\section*{The elastic energy of a clamped AlN barrier has no term linear in the field}

\paragraph{The statement.}
An AlN barrier lies coherently on a $c$-plane GaN buffer. The buffer is taken as rigid, so it fixes the in-plane strain $\varepsilon_1=\varepsilon_2$. A uniform field $E$ acts along the $c$ axis, and the total normal stress is zero. The elastic energy per volume is then
\begin{equation}
w=M\varepsilon_1^2+\frac{e_{33}^2E^2}{2c_{33}},\qquad
M=c_{11}+c_{12}-\frac{2c_{13}^2}{c_{33}} .
\label{result}
\end{equation}
It contains no product $\varepsilon_1E$, although the in-plane stress is linear in $E$:
\begin{equation}
\sigma_1=M\varepsilon_1-\bar e\,E,\qquad
\bar e=e_{31}-\frac{c_{13}}{c_{33}}\,e_{33}.
\label{stress}
\end{equation}

\paragraph{On symbols and signs.}
Axis 3 points along $[0\,0\,0\,1]$, and $E$ is the field component along it. Extension and tension are positive. Strains are measured from free AlN at zero field, and energy densities refer to the unstrained volume. The stiffnesses $c_{ij}$ hold at constant field, the permittivity $\kappa$ at constant strain. The spontaneous polarisation $P_0$ is a constant. There is no shear strain. Linear piezoelectricity then reads
\begin{equation}
\sigma_1=(c_{11}+c_{12})\varepsilon_1+c_{13}\varepsilon_3-e_{31}E,
\label{s1}
\end{equation}
\begin{equation}
\sigma_3=2c_{13}\varepsilon_1+c_{33}\varepsilon_3-e_{33}E,
\label{s3}
\end{equation}
\begin{equation}
D=P_0+2e_{31}\varepsilon_1+e_{33}\varepsilon_3+\kappa E .
\label{D}
\end{equation}

\paragraph{On ``elastic energy''.}
The term means the part of the energy that is quadratic in the strains, with the constant-field stiffnesses as coefficients:
\begin{equation}
w=(c_{11}+c_{12})\varepsilon_1^2+2c_{13}\varepsilon_1\varepsilon_3
+\tfrac12c_{33}\varepsilon_3^2 .
\label{w}
\end{equation}
The field does not appear here explicitly. It enters through $\varepsilon_3$, which adjusts itself. The question is therefore whether this adjustment brings in a product $\varepsilon_1E$. The middle term of Eq.~(\ref{w}) suggests that it does, and the last term supplies a second such product of opposite sign.

\paragraph{On ``zero normal stress''.}
The condition concerns the total stress $\sigma_3$, not its elastic part $\tau_3=2c_{13}\varepsilon_1+c_{33}\varepsilon_3$. Setting Eq.~(\ref{s3}) to zero gives $\tau_3=e_{33}E$, and hence
\begin{equation}
\varepsilon_3=-\frac{2c_{13}}{c_{33}}\,\varepsilon_1+\frac{e_{33}}{c_{33}}\,E .
\label{e3}
\end{equation}
The first term is the contraction that accompanies in-plane tension. The second is the converse piezoelectric strain along $c$. Inserting Eq.~(\ref{e3}) into Eq.~(\ref{s1}) and collecting terms gives Eq.~(\ref{stress}).

\section*{First derivation: two strain states and reciprocity}

\paragraph{Splitting the strain.}
Write the normal strains as a column $(\varepsilon_1,\varepsilon_2,\varepsilon_3)$. By Eq.~(\ref{e3}) the actual strain is the sum of a mismatch state $m$ and a field state $f$:
\begin{equation}
m=\varepsilon_1\left(1,\;1,\;-\frac{2c_{13}}{c_{33}}\right)^{T},\qquad
f=\left(0,\;0,\;\frac{e_{33}E}{c_{33}}\right)^{T}.
\end{equation}
Let $C$ be the symmetric $3\times3$ matrix of the stiffnesses for normal strains, with $c_{22}=c_{11}$ and $c_{23}=c_{13}$. Because $C$ is symmetric, the two mixed products are equal, and
\begin{equation}
w=\tfrac12(m+f)^TC(m+f)=\tfrac12m^TCm+\tfrac12f^TCf+f^TCm .
\label{split}
\end{equation}

\paragraph{Why the mixed product vanishes.}
The elastic stress of the mismatch state is
\begin{equation}
Cm=(M\varepsilon_1,\;M\varepsilon_1,\;0)^T .
\label{Cm}
\end{equation}
Its third component is $2c_{13}\varepsilon_1-2c_{13}\varepsilon_1=0$. Its first two are $(c_{11}+c_{12})\varepsilon_1-2c_{13}^2\varepsilon_1/c_{33}=M\varepsilon_1$. So the mismatch state has in-plane stress and no normal stress, while the field state has normal strain and no in-plane strain. Stress and strain never meet in the same component, and $f^TCm=0$.

\paragraph{The same product read the other way.}
The elastic stress of the field state is
\begin{equation}
Cf=\left(\frac{c_{13}e_{33}E}{c_{33}},\;\frac{c_{13}e_{33}E}{c_{33}},\;e_{33}E\right)^{T},
\end{equation}
which has in-plane components. The product with $m$ is now a sum of nonzero parts:
\begin{equation}
m^TCf=\frac{2c_{13}e_{33}\varepsilon_1E}{c_{33}}-\frac{2c_{13}e_{33}\varepsilon_1E}{c_{33}}=0 .
\end{equation}
The field-induced in-plane stress does work on the mismatch strain, and the field-induced normal stress takes the same amount back through the contraction along $c$. Reciprocity, $m^TCf=f^TCm$, guarantees this balance.

\paragraph{The two terms that remain.}
From Eq.~(\ref{Cm}), $\tfrac12m^TCm=\tfrac12(2\varepsilon_1\,M\varepsilon_1)=M\varepsilon_1^2$. The field state gives $\tfrac12f^TCf=\tfrac12c_{33}(e_{33}E/c_{33})^2=e_{33}^2E^2/(2c_{33})$. Their sum is Eq.~(\ref{result}).

\section*{Second derivation: electric enthalpy and Legendre transform}

\paragraph{The potential.}
With strain and field as variables, the electric enthalpy per volume is
\begin{equation}
H=w-(2e_{31}\varepsilon_1+e_{33}\varepsilon_3)E-P_0E-\tfrac12\kappa E^2 .
\label{H}
\end{equation}
Its derivatives reproduce the constitutive law: $\partial H/\partial\varepsilon_3=\sigma_3$, $\partial H/\partial E=-D$ and $\partial H/\partial\varepsilon_1=2\sigma_1$. The factor 2 arises because $\varepsilon_1$ stretches two directions at once. The internal energy is $U=H+ED$, and Eqs.~(\ref{D}) and (\ref{H}) give
\begin{equation}
U=w+\tfrac12\kappa E^2 .
\label{U}
\end{equation}
Thus $w$ follows from $U$ by subtracting the dielectric energy of the clamped crystal.

\paragraph{Relaxing the normal strain.}
Zero normal stress means $\partial H/\partial\varepsilon_3=0$. Since $c_{33}>0$, this is the minimum of $H$ over $\varepsilon_3$. Call the minimum $H^*(\varepsilon_1,E)$. Its derivative with respect to $E$ has a direct part and a part through $\varepsilon_3$. The second part carries the factor $\partial H/\partial\varepsilon_3=0$, so $dH^*/dE=-D$ still holds, and
\begin{equation}
U^*=H^*-E\,\frac{\partial H^*}{\partial E}.
\label{legendre}
\end{equation}

\paragraph{What the transform does to each power of the field.}
Apart from $-P_0E$, the function $H$ is homogeneous of degree two in $(\varepsilon_1,\varepsilon_3,E)$. The minimising $\varepsilon_3$ is therefore linear and homogeneous in $(\varepsilon_1,E)$, and
\begin{equation}
H^*=A\varepsilon_1^2+B\varepsilon_1E-P_0E+GE^2
\end{equation}
with constants $A$, $B$ and $G$. Equation~(\ref{legendre}) leaves a term without $E$ unchanged, removes a term linear in $E$, and reverses the sign of a quadratic one:
\begin{equation}
U^*=A\varepsilon_1^2-GE^2 .
\end{equation}
The mixed term has gone before its coefficient $B$ is known. The spontaneous polarisation leaves by the same door.

\paragraph{The two constants.}
Each constant needs one minimisation with the other variable set to zero. For $E=0$ the minimum lies at $\varepsilon_3=-2c_{13}\varepsilon_1/c_{33}$, and
\begin{equation}
A=c_{11}+c_{12}-\frac{4c_{13}^2}{c_{33}}+\frac{2c_{13}^2}{c_{33}}=M .
\end{equation}
For $\varepsilon_1=0$ it lies at $\varepsilon_3=e_{33}E/c_{33}$, and
\begin{equation}
G=\frac{e_{33}^2}{2c_{33}}-\frac{e_{33}^2}{c_{33}}-\frac{\kappa}{2}
=-\frac12\left(\kappa+\frac{e_{33}^2}{c_{33}}\right).
\end{equation}
Subtracting $\tfrac12\kappa E^2$ from $U^*$, as Eq.~(\ref{U}) requires, gives Eq.~(\ref{result}).

\paragraph{Where the stress keeps its linear term.}
The relation $2\sigma_1=\partial H^*/\partial\varepsilon_1=2M\varepsilon_1+BE$, compared with Eq.~(\ref{stress}), gives $B=-2\bar e$. The in-plane stress is a derivative of $H^*$, which has a mixed term. It is not half the derivative of $w$ at fixed $E$, which would be $M\varepsilon_1$ alone.

\section*{What each route assumes}

\paragraph{Common premises.}
Both routes use small strains, linear piezoelectricity with constant coefficients, equal in-plane strains, no shear, a uniform field along $c$, and zero total normal stress. Both treat $\varepsilon_1$ and $E$ as independent. If a circuit makes the field depend on mismatch, say $E=E_0+\beta\varepsilon_1$, the term $E^2$ itself contains $2\beta\varepsilon_1E_0$.

\paragraph{First route.}
It needs the symmetry of $C$ and the converse effect in Eq.~(\ref{s3}). It uses neither Eq.~(\ref{D}) nor $\kappa$ nor $P_0$. It would stand even if the coefficients in $D$ differed from those in the stress.

\paragraph{Second route.}
It needs a potential $H$, and hence the same $e_{31}$ and $e_{33}$ in stress and displacement. It also needs a lossless dielectric response with constant $\kappa$, and the identification of $w$ through Eq.~(\ref{U}). In return it shows that the absence of the mixed term follows from the degree of $H^*$ in $E$, whatever the value of $B$.

\section*{Comments on use}

\paragraph{Where the linear work goes.}
Apply the field first and strain the barrier afterwards, at constant $E$. The in-plane stresses do the work
\begin{equation}
\int_0^{\varepsilon_1}2\sigma_1\,d\varepsilon_1'=M\varepsilon_1^2-2\bar e\,\varepsilon_1E .
\end{equation}
Inserting Eq.~(\ref{e3}) into Eq.~(\ref{D}) shows that $D$ changes by $2\bar e\,\varepsilon_1$ meanwhile. The voltage source therefore supplies $2\bar e\,\varepsilon_1E$. The sum is $M\varepsilon_1^2$: the linear term is an exchange between the mechanical clamp and the source, and none of it is stored.

\paragraph{Against squaring the stress.}
At zero field $w=\sigma_1^2/M$. Carrying this formula over to $E\neq0$ gives
\begin{equation}
\frac{\sigma_1^2}{M}=M\varepsilon_1^2-2\bar e\,\varepsilon_1E+\frac{\bar e^2E^2}{M},
\label{naive}
\end{equation}
with a spurious linear term. The mistake is to treat the total stress as if strain alone had produced it.

\paragraph{Numbers for a model barrier.}
The stiffnesses of AlN are compiled values (Oses, 2018): $c_{11}$, $c_{12}$, $c_{13}$ and $c_{33}$ are 410.5, 148.5, 98.9 and 388.5 GPa. Assumed are an in-plane strain of 0.025 and piezoelectric coefficients $e_{33}$ of 1.5 C/m$^2$ and $e_{31}$ of −0.6 C/m$^2$. All results below belong to this model. They follow from $M$ = 509 GPa and a field of magnitude 6 MV/cm:

\begin{center}
\begin{tabular}{lccc}
 & $E<0$ & $E=0$ & $E>0$\\
\hline
$\sigma_1$ (GPa) & 12.1 & 12.7 & 13.3\\
$w$ (J/cm$^3$) & 318.9 & 317.9 & 318.9\\
$\sigma_1^2/M$ (J/cm$^3$) & 289.1 & 317.9 & 348.0
\end{tabular}
\end{center}

The stress shifts in opposite directions for the two polarities. The elastic energy rises by the same 1.04 J/cm$^3$ for both, which is 0.328 per cent of the mismatch energy. Equation~(\ref{naive}) instead predicts a rise of 30.1 J/cm$^3$ for positive field and a fall of 28.8 J/cm$^3$ for negative field.

The plot below shows $w$ and $\sigma_1^2/M$ against the field for the model barrier, with the in-plane strain held at 0.025. The two agree at $E=0$. Away from it $w$ rises only slightly and equally on both sides, whereas $\sigma_1^2/M$ climbs steadily from negative to positive field.

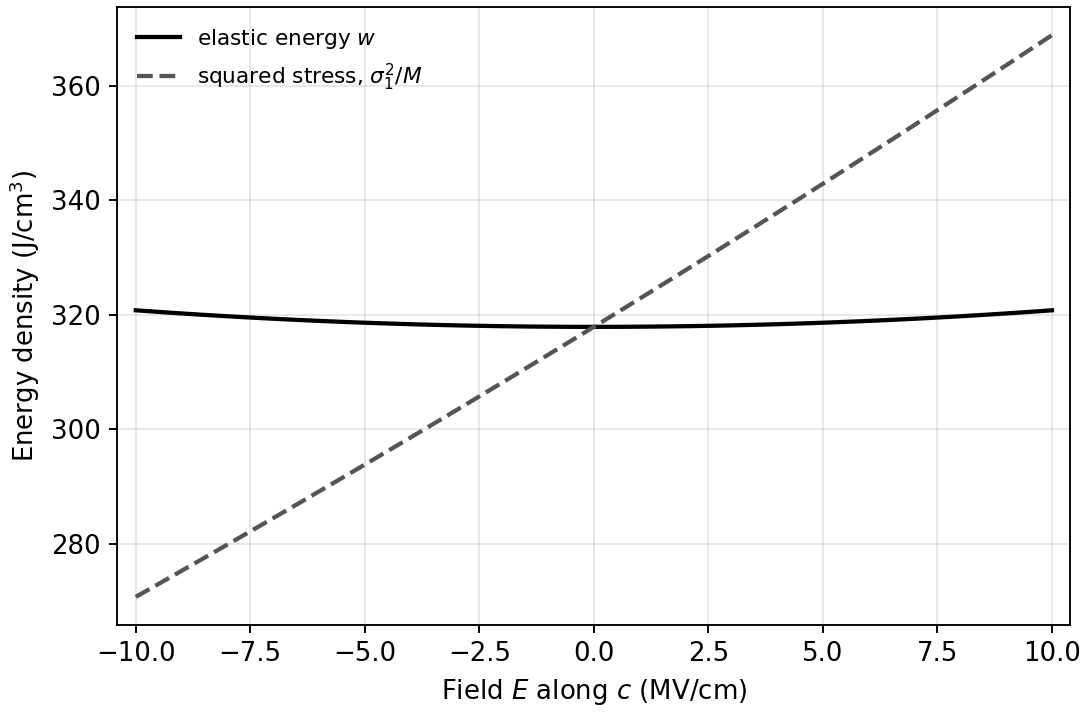

\paragraph{On an energy criterion for degradation.}
Suppose, as a model, that damage starts when $w$ reaches $(1+\delta)M\varepsilon_1^2$ with $\delta>0$. Equation~(\ref{result}) gives the threshold
\begin{equation}
|E_c|=\frac{|\varepsilon_1|}{|e_{33}|}\sqrt{2\delta\,c_{33}M} .
\end{equation}
It is the same for both polarities and grows as $\sqrt\delta$. A linear term would have split it into two values. For an assumed $\delta$ of 0.01 the model threshold is 10.5 MV/cm, above the applied field. A criterion based on $\sigma_1$ does depend on polarity, by Eq.~(\ref{stress}).

\paragraph{On changing the boundary conditions.}
Completing the square in Eq.~(\ref{w}) gives $w=M\varepsilon_1^2+\tau_3^2/(2c_{33})$ for any normal stress. With a prescribed total stress $\sigma_3$ one has $\tau_3=\sigma_3+e_{33}E$, so
\begin{equation}
w=M\varepsilon_1^2+\frac{(\sigma_3+e_{33}E)^2}{2c_{33}} .
\end{equation}
A term linear in $E$ now appears, but it couples the field to the external pressure and not to the mismatch. If instead $\sigma_1$ is prescribed and $\sigma_3=0$, Eq.~(\ref{stress}) gives $\varepsilon_1=(\sigma_1+\bar eE)/M$, and
\begin{equation}
w=\frac{(\sigma_1+\bar eE)^2}{M}+\frac{e_{33}^2E^2}{2c_{33}} .
\end{equation}
This contains $2\sigma_1\bar eE/M$. The in-plane clamp removes the coupling to in-plane loading, and the free surface removes the coupling to normal loading.